Dear colleague,

In a diatomic molecule with two electrons in one $\pi$ shell, the spin–orbit interaction has zero expectation value in each component of the $^3\Sigma^-$ state, and yet it splits that state. It couples the $\Omega=0$ component to the $^1\Sigma^+$ state of the same configuration. To second order this lowers $\Omega=0$ below $\Omega=\pm1$ by

$$2\lambda_{\rm SO}=\frac{\zeta^2}{E_b-E_X},$$

where $\zeta$ is the spin–orbit constant of the $\pi$ shell and $E_b-E_X$ is the electrostatic interval between the two terms. I derive this for you below, sum it to all orders in $\zeta$, and turn it into a relation between the intervals you measure.

## 1. Premises and conventions

1. The nuclei are fixed on the $z$ axis, so there is neither rotation nor vibration. Angular momenta are in units of $\hbar$. The projections of the total orbital and spin angular momenta on the axis are $\Lambda$ and $M_S$, and $\Omega=\Lambda+M_S$.

2. Outside frozen closed shells, two electrons occupy the normalised orbitals $\pi_\pm=f(\rho,z)\,e^{\pm i\varphi}$, with axial orbital momentum $m=\pm1$. Here $\rho,z,\varphi$ are cylindrical coordinates, and $f$ is real and the same for all states. The Hamiltonian is restricted to the states of this $\pi^2$ configuration.

3. The spin-free Hamiltonian consists of a one-electron part, which has the same energy for $\pi_+$ and $\pi_-$, and the repulsion $v=e^2/(4\pi\varepsilon_0r_{12})$ of the two electrons. The one-electron part and the closed shells add a common constant, which I drop.

4. The spin–orbit interaction is an effective one-electron operator, $H_{\rm SO}=\sum_i\mathbf u(i)\cdot\mathbf s(i)$. The orbital operator $\mathbf u$ is Hermitian, is purely imaginary in the coordinate representation, and transforms as a vector under rotations about the axis. A sum over nuclei of terms $\xi(r)\,\mathbf l$, each with a real radial function $\xi$ and the orbital momentum $\mathbf l$ about that nucleus, has these properties.

5. The dipolar spin–spin interaction is left out until Section 7.

I define the splitting constant $\lambda$ through the effective operator

$$H_{\rm eff}=\tfrac23\lambda\,\bigl(3S_z^2-\mathbf S^2\bigr),\tag{1}$$

which acts on the three triplet components with $S=1$. Its eigenvalues are $\tfrac23\lambda$ for $M_S=\pm1$ and $-\tfrac43\lambda$ for $M_S=0$. Since $\Lambda=0$ in a $\Sigma$ state,

$$2\lambda=E(\Omega=\pm1)-E(\Omega=0).\tag{2}$$

A positive $\lambda$ therefore puts $\Omega=0$ lowest.

## 2. The spin–orbit operator within the shell

With $u_\pm=u_x\pm iu_y$ and $s_\pm=s_x\pm is_y$, the operator for one electron is

$$\mathbf u\cdot\mathbf s=u_zs_z+\tfrac12\,(u_+s_-+u_-s_+).$$

Because $\mathbf u$ is a vector under axial rotations, $u_\pm$ changes $m$ by $\pm1$ and $u_z$ conserves it. The values of $m$ within the shell are equal or differ by two. Hence $u_\pm$ has no matrix element there, and $u_z$ is diagonal. I define

$$\zeta=\langle\pi_+|u_z|\pi_+\rangle,$$

which is real because $u_z$ is Hermitian. Take the complex conjugate of this integral. It turns $\pi_+$ into $\pi_-$ and $u_z$ into $-u_z$, so $\langle\pi_-|u_z|\pi_-\rangle=-\zeta$.

A closed shell contributes nothing, since each of its orbitals is occupied with both spin projections and their contributions cancel. Within the configuration we are left with

$$H_{\rm SO}=\zeta\,(m_1\sigma_1+m_2\sigma_2),\tag{3}$$

where $\sigma=+\tfrac12$ for the spin function $\alpha$ and $\sigma=-\tfrac12$ for $\beta$.

For a single electron, write $\omega=m+\sigma$. The spin-orbitals with $|\omega|=\tfrac32$ lie at $+\zeta/2$, and those with $|\omega|=\tfrac12$ at $-\zeta/2$. This fixes the normalisation: $\zeta$ is the interval $E(^2\Pi_{3/2})-E(^2\Pi_{1/2})$ for one electron with the same orbital and the same operator $\mathbf u$. I take $\zeta>0$.

## 3. Determinants and electrostatic terms

Four spin-orbitals give six determinants. I write them as

$$[p,q]=\frac{p(1)\,q(2)-q(1)\,p(2)}{\sqrt2}.$$

Each is an eigenfunction of (3), with the sum of its two one-electron energies as eigenvalue.

| Name | Determinant | $\Lambda$ | $M_S$ | $\Omega$ | $H_{\rm SO}$ |
|---|---|---|---|---|---|
| $T_{+1}$ | $[\pi_+\alpha,\pi_-\alpha]$ | $0$ | $1$ | $1$ | $0$ |
| $T_{-1}$ | $[\pi_+\beta,\pi_-\beta]$ | $0$ | $-1$ | $-1$ | $0$ |
| $A$ | $[\pi_+\alpha,\pi_-\beta]$ | $0$ | $0$ | $0$ | $+\zeta$ |
| $B$ | $[\pi_+\beta,\pi_-\alpha]$ | $0$ | $0$ | $0$ | $-\zeta$ |
| $D_+$ | $[\pi_+\alpha,\pi_+\beta]$ | $2$ | $0$ | $2$ | $0$ |
| $D_-$ | $[\pi_-\alpha,\pi_-\beta]$ | $-2$ | $0$ | $-2$ | $0$ |

In $A$ both electrons have their orbital and spin projections parallel, and in $B$ both have them antiparallel. In the other four determinants there is one electron of each kind, so the two contributions cancel.

The repulsion conserves $\Lambda$ and each spin projection. Since $|\pi_+|^2=|\pi_-|^2$, all its direct integrals have one value, $J$. The remaining integral is the exchange integral $K$:

$$J=\iint|\pi_+(1)|^2\,v\,|\pi_+(2)|^2\,d^3r_1\,d^3r_2,$$

$$K=\iint n^*(1)\,v\,n(2)\,d^3r_1\,d^3r_2,\qquad n=\pi_-^*\pi_+ .$$

The integral $K$ is positive. In Fourier space it is the integral of the squared modulus of the transform of $n$, weighted by the transform of $1/r$, which is positive.

By the Slater–Condon rules, a determinant's repulsion energy is the direct integral, less the exchange integral if the spins are parallel. Thus $T_{\pm1}$ have the energy $J-K$, while $D_\pm$, $A$ and $B$ have the diagonal energy $J$. The determinants $A$ and $B$ are the one pair with the same $\Lambda$ and $M_S$. Between them the direct term vanishes by spin orthogonality and the exchange term survives, so

$$\langle A|v|B\rangle=-K .$$

The eigenfunctions of this block are the sum and the difference:

$$T_0=\frac{A+B}{\sqrt2}=\tfrac12(\pi_+\pi_--\pi_-\pi_+)(\alpha\beta+\beta\alpha),\tag{4}$$

$$b=\frac{A-B}{\sqrt2}=\tfrac12(\pi_+\pi_-+\pi_-\pi_+)(\alpha\beta-\beta\alpha).\tag{5}$$

In each product the first factor belongs to electron 1. Their energies are $J-K$ and $J+K$, respectively.

The spin factors show that $T_0$ is the middle component of a triplet and that $b$ is a singlet. Reflection of the orbital coordinates in the $xz$ plane sends $\varphi$ to $-\varphi$ and interchanges $\pi_+$ and $\pi_-$. It changes the sign of the orbital factor in (4) and preserves that in (5), so the terms are $^3\Sigma^-$ and $^1\Sigma^+$. The functions $D_\pm$ have both electrons in one orbital and form a $^1\Delta$ term. I label the three terms $X\,^3\Sigma^-$, $a\,^1\Delta$ and $b\,^1\Sigma^+$, with

$$E_X=J-K,\qquad E_a=J,\qquad E_b=J+K .$$

From here on the zero of energy is $E_X$, and

$$W=E_b-E_X,\qquad K=W/2>0 .$$

## 4. The coupling element

The table gives $H_{\rm SO}A=\zeta A$ and $H_{\rm SO}B=-\zeta B$. The operator therefore turns the sum of $A$ and $B$ into their difference, and the difference into the sum:

$$H_{\rm SO}\,T_0=\zeta\,b,\qquad H_{\rm SO}\,b=\zeta\,T_0 .$$

Since $T_0$ and $b$ are orthonormal,

$$\langle b\,^1\Sigma^+|H_{\rm SO}|X\,^3\Sigma^-,\Omega=0\rangle=\zeta,\tag{6}$$

and both diagonal elements vanish. The sign in (6) follows the phases chosen in (4) and (5); reversing the phase of either function reverses it and leaves the energies unchanged.

The table also shows that $H_{\rm SO}$ annihilates $T_{\pm1}$ and $D_\pm$. Element (6) and its Hermitian conjugate are thus the only nonzero spin–orbit elements among the six term functions. In particular, there is no first-order splitting.

You can check that coupling a $\Sigma^-$ term to a $\Sigma^+$ term respects reflection symmetry. The symmetry operation of the full Hamiltonian acts on the spins as well. For reflection in the $xz$ plane it sends $\alpha$ to $\beta$ and $\beta$ to $-\alpha$, while interchanging $\pi_+$ and $\pi_-$. Then

$$A\to-[\pi_-\beta,\pi_+\alpha]=A,\qquad B\to-[\pi_-\alpha,\pi_+\beta]=B .$$

Both $T_0$ and $b$ are even under the full reflection and have $\Omega=0$. They belong to the same species, $0^+$.

## 5. The splitting to second order

The three triplet components are degenerate, but they have different values of $\Omega$, which $H_{\rm SO}$ conserves. Nondegenerate perturbation theory therefore applies to each separately. The components $T_{\pm1}$ are coupled to nothing and stay at zero. The component $T_0$ is coupled to $b$, so

$$E^{(2)}(\Omega=0)=\frac{|\langle b|H_{\rm SO}|T_0\rangle|^2}{E_X-E_b}=-\frac{\zeta^2}{W}.$$

Inserting these energies in (2) gives the result:

$$\boxed{\,2\lambda_{\rm SO}^{(2)}=\frac{\zeta^2}{E_b-E_X}\,}\tag{7}$$

It is positive because $K$ is positive, and it does not depend on the sign of $\zeta$. The singlet $b$ rises by the same amount.

The operator (1) is traceless, whereas here one of the three components has moved down and two have stayed in place. The full effect on the triplet is accordingly (1) with $\lambda=\lambda_{\rm SO}$, plus a common shift of $-\tfrac23\lambda_{\rm SO}$. That sum gives zero for $\Omega=\pm1$ and $-2\lambda_{\rm SO}$ for $\Omega=0$, as required.

## 6. The splitting to all orders

The two $0^+$ functions are coupled to nothing else in the configuration, so we can solve their problem for any ratio $\zeta/W$. In the basis $(T_0,b)$,

$$H=\begin{pmatrix}0&\zeta\\ \zeta&W\end{pmatrix},\qquad E(E-W)-\zeta^2=0 .$$

Call the lower root $-s$. The trace is $W$, so the upper root is $W+s$. The determinant is $-\zeta^2$, so

$$s\,(W+s)=\zeta^2 .\tag{8}$$

The $\Omega=\pm1$ levels remain at zero. By (2), the positive solution of (8) is the splitting:

$$\boxed{\,2\lambda_{\rm SO}=s(W)=\sqrt{\frac{W^2}{4}+\zeta^2}-\frac W2\,}\tag{9}$$

**Weak coupling.** The binomial series of the square root gives

$$s=\frac{\zeta^2}{W}-\frac{\zeta^4}{W^3}+\frac{2\zeta^6}{W^5}-\cdots .$$

Its first term is (7). It converges for $\zeta<W/2$, because the branch points of the root lie at $\zeta=\pm iW/2$.

The error of (7) follows without a series. Dividing (8) by $W$ gives $\zeta^2/W=s\,(1+s/W)$. Hence $s<\zeta^2/W$, and

$$\frac{2\lambda_{\rm SO}^{(2)}-s}{s}=\frac sW<\frac{\zeta^2}{W^2}.\tag{10}$$

The second-order formula overestimates the splitting, by a fraction smaller than $(\zeta/W)^2$.

**Mixing.** Write the lower and upper eigenfunctions as

$$\psi_{\rm l}=\cos\theta\;T_0-\sin\theta\;b,\qquad \psi_{\rm u}=\sin\theta\;T_0+\cos\theta\;b .$$

The two rows of $H\psi_{\rm l}=-s\,\psi_{\rm l}$ give $\tan\theta=s/\zeta$ and $\tan\theta=\zeta/(W+s)$. Their product is $\tan^2\theta=s/(W+s)$. The singlet weight in the lower state, which equals the triplet weight in the upper state, is therefore

$$\sin^2\theta=\frac{s}{W+2{s}}.\tag{11}$$

This is the splitting divided by the interval between the two $0^+$ levels. For small $\zeta/W$ its leading term is $(\zeta/W)^2$.

**Strong coupling.** For $\zeta>W/2$ we can expand (9) in $W/\zeta$ instead:

$$s=\zeta-\frac W2+\frac{W^2}{8\zeta}-\cdots .$$

As $\zeta/W$ grows, (11) tends to $\tfrac12$ and $\theta$ tends to $\pi/4$. By (4) and (5), $\psi_{\rm l}$ then tends to $B$, in which both electrons have $|\omega|=\tfrac12$, and $\psi_{\rm u}$ tends to $A$, in which both have $|\omega|=\tfrac32$. This is the Hund's case (c) limit of the configuration: the two states keep the label $0^+$ but are equal mixtures of singlet and triplet.

The first two terms of the expansion can be read from the determinants. Going from $B$ to $T_{\pm1}$ promotes one electron from $|\omega|=\tfrac12$ to $|\omega|=\tfrac32$, which costs $\zeta$. It also makes the spins parallel, which lowers the repulsion by $K=W/2$. Equation (9) thus joins a splitting quadratic in $\zeta$ to one linear in $\zeta$.

The splitting $2\lambda_{\rm SO}$ in units of $W$ depends only on $\zeta/W$, and I plot it on logarithmic axes together with the second-order result (7) and the leading strong-coupling term $\zeta$. You can see that (9) stays below both and bends from slope 2 to slope 1 around $\zeta=W/2$, where the weak-coupling series ceases to converge. The model of SO in Section 9, marked at $\zeta/W$ = 0.0310, lies well within the quadratic regime.

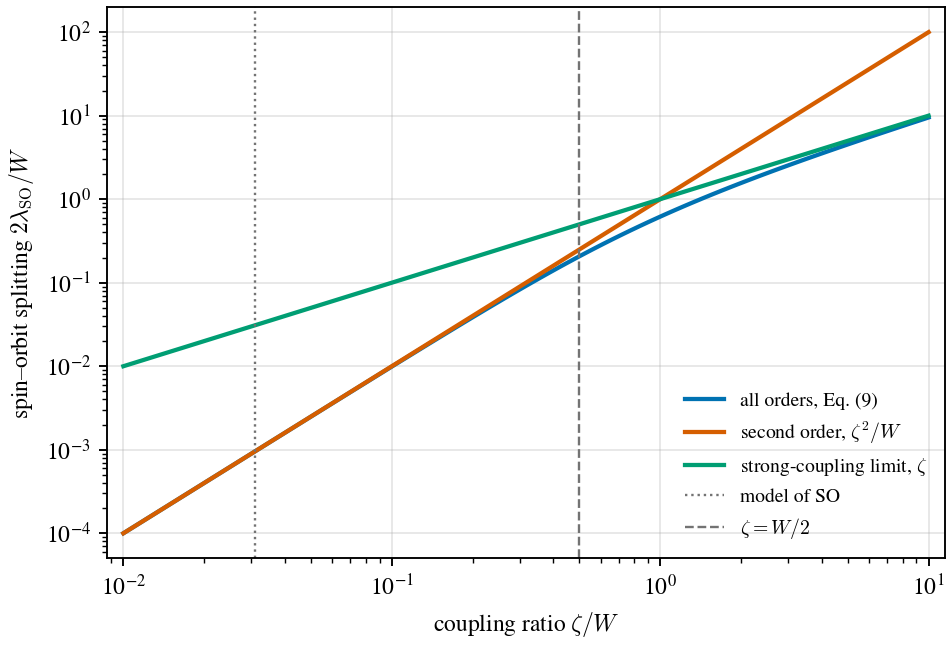

## 7. Adding the spin–spin part

Now include the dipolar interaction of the two electron spins, which is a second-rank tensor in spin space. By the triangle rule it has no element between two singlets or between a singlet and a triplet. Within the triplet, the orbital function has $\Lambda=0$, so the orbital average retains the axial component of the tensor and removes the others. The spin factor of that component is

$$3s_{1z}s_{2z}-\mathbf s_1\cdot\mathbf s_2=\tfrac12\bigl(3S_z^2-\mathbf S^2\bigr),$$

as follows from $S_z^2=\tfrac12+2{s}_{1z}s_{2z}$ and $\mathbf S^2=\tfrac32+2\,\mathbf s_1\cdot\mathbf s_2$. The interaction therefore has the form (1), with a constant that I call $\lambda_{\rm SS}$ and treat as a parameter.

The $\Omega=\pm1$ levels move to $\tfrac23\lambda_{\rm SS}$. In the $0^+$ block the first diagonal element becomes $-\tfrac43\lambda_{\rm SS}$, and the other elements are unchanged. The diagonal elements now differ by

$$W'=W+\tfrac43\lambda_{\rm SS},$$

which I take to be positive. Section 6 applies with $W'$ in place of $W$. With $s'=s(W')$, the two $0^+$ levels lie at $-\tfrac43\lambda_{\rm SS}-s'$ and $W+s'$, and (2) gives

$$2\lambda=2\lambda_{\rm SS}+s' .\tag{12}$$

Differentiating (8) at fixed $\zeta$ yields $\partial s/\partial W=-s/(W+2{s})=-\sin^2\theta$. To first order in $\lambda_{\rm SS}$, then,

$$s'-s=-\tfrac43\lambda_{\rm SS}\sin^2\theta .\tag{13}$$

The two parts of the splitting add, apart from this cross term.

Let $G$ be the interval from the $\Omega=\pm1$ levels to the upper $0^+$ level:

$$G=W+s'-\tfrac23\lambda_{\rm SS}.\tag{14}$$

Then $W'+s'=G+2\lambda_{\rm SS}$, and by (12) $s'=2\lambda-2\lambda_{\rm SS}$. Substitution in $s'(W'+s')=\zeta^2$ gives a relation between the intervals you measure, referred to fixed nuclei:

$$\zeta^2=(2\lambda-2\lambda_{\rm SS})\,(G+2\lambda_{\rm SS}).\tag{15}$$

For $\lambda_{\rm SS}=0$ it reads $2\lambda=\zeta^2/G$. The form of (7) thus holds to all orders if its denominator is replaced by the perturbed interval $G$.

If $\lambda_{\rm SS}$ is not zero, you need its value to obtain $\zeta$ from $2\lambda$ and $G$. Assigning the whole splitting to spin–orbit coupling would give you an apparent constant $\zeta_{\rm app}=\sqrt{2\lambda G}$. Multiplying out (15) shows that

$$\zeta_{\rm app}^2-\zeta^2=2\lambda_{\rm SS}\,(G-s').\tag{16}$$

## 8. The spin-forbidden intensity tied to the splitting

The mixing that lowers $\Omega=0$ also gives the upper $0^+$ state a magnetic-dipole transition to the triplet. The moment is $\boldsymbol\mu=-\mu_B(\mathbf L+g_e\mathbf S)$, where $\mu_B$ is the Bohr magneton and $g_e$ is the electron spin $g$ factor, taken positive.

The operators $L_x$ and $L_y$ have no elements within the shell, by the argument used for $u_\pm$. Both $L_z$ and $S_z$ annihilate $A$ and $B$. The transitions from $\psi_{\rm u}$ therefore come from $S_x$ and $S_y$, which change $M_S$ by one unit and lead to $T_{\pm1}$.

Since $S_\pm T_0=\sqrt{2}\,T_{\pm1}$ and $S_\pm b=0$,

$$\langle T_{\pm1}|S_\pm|\psi_{\rm u}\rangle=\sqrt2\,\sin\theta .$$

Each of the four elements of $S_x$ and $S_y$ between $\psi_{\rm u}$ and $T_{\pm1}$ then has the squared modulus $\tfrac12\sin^2\theta$. The line strength, summed over Cartesian components and final states, is

$$\mathcal S=2g_e^2\mu_B^2\sin^2\theta=2g_e^2\mu_B^2\,\frac{s'}{W'+2{s'}},\tag{17}$$

where (11) has been evaluated at $W'$. The rate of spontaneous magnetic-dipole emission in vacuum, to first order in the coupling to the field and for a photon of energy $G$, is

$$\Gamma_{\rm M1}=\frac{\mu_0\,G^3\,\mathcal S}{3\pi\hbar^4c^3}.\tag{18}$$

Under the premises of Section 1, with the spin–spin term added, the spin–orbit part of the splitting and the level intervals thus determine this rate.

## 9. Numerical illustration: a model of SO

Take a $\pi^2$ molecule with a sulfur-like centre ($k=1$) and an oxygen-like centre ($k=2$). Its parameters are assumed round values, so the results belong to this model and are not data for the real molecule. I quote energies as wavenumbers, that is, divided by $hc$.

Let $\pi_\pm=c_1p_{1,\pm}+c_2p_{2,\pm}$, with real coefficients and atomic $p$ orbitals taken to be orthonormal. Let $\mathbf u=\xi_1\mathbf l_1+\xi_2\mathbf l_2$, and keep those integrals in which the operator and both orbitals belong to the same centre. Each $p_{k,+}$ has unit orbital momentum about the axis, so the definition of $\zeta$ gives

$$\zeta=c_1^2\,\zeta_1+(1-c_1^2)\,\zeta_2,$$

where $\zeta_k$ is the mean of $\xi_k$ in the orbital on centre $k$.

I assume $\zeta_1$ = 400 cm⁻¹, $\zeta_2$ = 150 cm⁻¹ and a weight $c_1^2$ = 0.7, which give $\zeta$ = 325 cm⁻¹. I also assume $W$ = 10500 cm⁻¹ and $\lambda_{\rm SS}$ = 0.5 cm⁻¹. The ratio $\zeta/W$ is 0.0310, inside the range of convergence of the weak-coupling series.

| Quantity | Equation | Value |
|---|---|---|
| Second-order splitting $2\lambda_{\rm SO}^{(2)}$ | (7) | 10.060 cm⁻¹ |
| All-order splitting $s$ | (9) | 10.050 cm⁻¹ |
| Total splitting $2\lambda$ | (12) | 11.049 cm⁻¹ |
| Interval $G$ | (14) | 10509.7 cm⁻¹ |
| Singlet weight $\sin^2\theta$ at $W'$ | (11) | 0.0955 % |
| Line strength $\mathcal S/\mu_B^2$ | (17) | 0.00766 |
| Emission rate $\Gamma_{\rm M1}$ | (18) | 0.24 s⁻¹ |

The second-order value exceeds the all-order one by 0.09571 %, below the bound of 0.09580 % set by (10). The cross term (13) lowers the total splitting by 6.4 × 10⁻⁴ cm⁻¹.

From this model's $2\lambda$ and $G$, equation (15) returns $\zeta$ = 325 cm⁻¹. If you omitted the spin–spin part, you would infer the larger value $\zeta_{\rm app}$ = 341 cm⁻¹, in accord with (16). A singlet admixture of 0.0955 % in the $\Omega=0$ component thus supplies 91 % of the model's zero-field splitting.